# How does saturated SONOS erase respond to a change?

## Question

During erase the gate is negative: electrons enter the nitride from the gate, holes from the substrate. A reference cell saturates with zero mean trap charge. One item is then changed:

- **A.** A higher gate barrier divides the electron flux by 10 at every field.
- **B.** The electron capture cross-section of the positive trap is multiplied by 4.
- **C.** The erase voltage magnitude rises from 12 V by 1 V.
- **D.** Both capture cross-sections of the neutral trap are multiplied by 2.

Which way does the saturated charge move, and how far?

## The neutrality ratio

Each trap is in state $+$, $0$ or $-$, with fractions $f_+ + f_0 + f_- = 1$. Let $j_n$ and $j_p$ be the magnitudes of the electron and hole number fluxes, equal at all traps. Capture has rate $\sigma j$, where $\sigma_{n+}$, for example, is the cross-section of a positive trap for electrons. Emission is neglected. In the steady state, each pair of opposite transitions balances:

$$f_+\sigma_{n+}j_n=f_0\sigma_{p0}j_p,\qquad f_0\sigma_{n0}j_n=f_-\sigma_{p-}j_p .$$

Setting $f_+=f_-$ gives the neutrality ratio for $r=j_n/j_p$:

$$r_0=\sqrt{\frac{\sigma_{p0}\,\sigma_{p-}}{\sigma_{n0}\,\sigma_{n+}}}.$$

With $u=\ln(r/r_0)$ and $g=\sqrt{\sigma_{n0}\sigma_{p0}/(\sigma_{n+}\sigma_{p-})}$, the balances read $f_\pm=f_0\,g\,e^{\mp u}$. The mean charge per trap, in units of the elementary charge $q$, is therefore

$$\nu=f_+-f_-=-\frac{2g\sinh u}{1+2g\cosh u}.$$

It falls steadily with $u$, because

$$\frac{d\nu}{du}=-\frac{2g(\cosh u+2g)}{(1+2g\cosh u)^2}<0 .$$

A ratio above $r_0$ thus gives net negative charge.

## The charge acts back on the fluxes

Model the traps as one sheet of areal density $N$, with no other charge in the stack. Its oxide-equivalent distances are $d_t$ to the substrate and $d_b$ to the gate, and $d=d_t+d_b$. Fields count as positive from substrate to gate, and $V$ is the potential drop in that direction. Gauss's law, $E_b-E_t=qN\nu/\varepsilon$, and $V=E_td_t+E_bd_b$ give

$$E_t=\frac{V-qN\nu d_b/\varepsilon}{d},\qquad E_b=\frac{V+qN\nu d_t/\varepsilon}{d}.$$

Positive charge raises the field at the gate and lowers it at the substrate. Assume $j_n\propto e^{E_b/E_n}$ and $j_p\propto e^{E_t/E_p}$. If $R$ is the flux ratio at $\nu=0$ and $s=\ln(R/r_0)$, then

$$u=s+\lambda\nu(u),\qquad \lambda=\frac{qN}{\varepsilon d}\left(\frac{d_t}{E_n}+\frac{d_b}{E_p}\right).$$

Since $u-\lambda\nu(u)$ increases with $u$, there is one solution, and it lies between $0$ and $s$. Hence $\nu$ has the sign opposite to $s$. To first order in $s$,

$$\nu\approx-\frac{c\,s}{1+\lambda c},\qquad c=\frac{2g}{1+2g}.$$

## Reasoning first

The reference has $s=0$.

- **A.** $R$ falls and $r_0$ stays, so $s=-\ln 10$. The charge turns positive.
- **B.** $r_0$ falls by the square root of 4, so $s=\tfrac12\ln 4$. The charge turns negative. The same change lowers $g$, and with it the response per unit $s$.
- **C.** Both fluxes grow, and $s=(\Delta V/d)(1/E_n-1/E_p)$. For $E_n<E_p$ the electron flux grows by the larger factor, so the charge turns negative: a stronger erase pulse leaves a less complete erase.
- **D.** The factor cancels in $r_0$, so $s=0$ and the mean charge stays zero. But $g$ grows by the factor 2, so more traps are charged, in equal numbers of each sign.

## Then the calculation

All parameters here are assumed, so the results are the model's:

| Parameter | Value |
|---|---|
| $\sigma_{n+}$, $\sigma_{n0}$ | 5 × 10⁻¹⁴ cm², 10⁻¹⁴ cm² |
| $\sigma_{p-}$, $\sigma_{p0}$ | 2 × 10⁻¹⁴ cm², 5 × 10⁻¹⁵ cm² |
| $N$ | 5 × 10¹² cm⁻² |
| $d_t$, $d_b$ | 4 nm, 8 nm |
| $E_n$, $E_p$ | 0.04 V/nm, 0.05 V/nm |
| $\varepsilon/\varepsilon_0$ | 3.9 |

They give $r_0=$ 0.447, $g=$ 0.224 and $\lambda=$ 5.03 for the reference.

At flat band $E_t=0$, so $V=qN\nu d_b/\varepsilon$. The gate voltage is $-V$, and the flat-band shift relative to uncharged traps is $\Delta V_{FB}=-qN\nu d_b/\varepsilon$.

| Change | $s$ | First-order $\nu$ | Solved $\nu$ | $\Delta V_{FB}$ (V) |
|---|---|---|---|---|
| A | −2.30 | 0.279 | 0.279 | −0.518 |
| B | 0.693 | −0.0660 | −0.0664 | 0.123 |
| C | 0.417 | −0.0504 | −0.0504 | 0.0936 |
| D | 0 | 0 | 0 | 0 |

For A to C, the largest relative difference between the first-order and solved values is 0.50 %. In D the charged fraction $f_++f_-=c$ rises from 0.309 to 0.472, with no flat-band shift.

Feedback sets much of the size. With the fluxes of case A frozen at their zero-charge values, $\nu$ would reach 0.679; the field change holds it to 0.279.

With feedback the charge follows a nearly straight line that stays closer to zero than the frozen-flux curve on both sides of $s=0$, where the two cross. The curves show $\nu$ against $s$ with $g=$ 0.224 and $\lambda=$ 5.03 held at their reference values, and the vertical lines mark cases A and C.

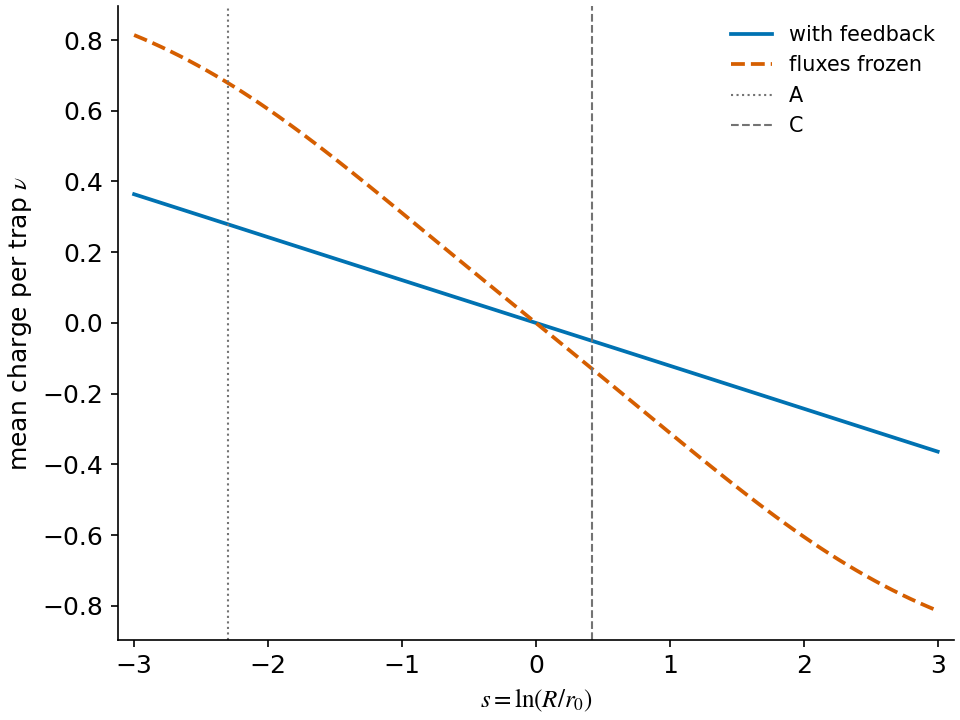

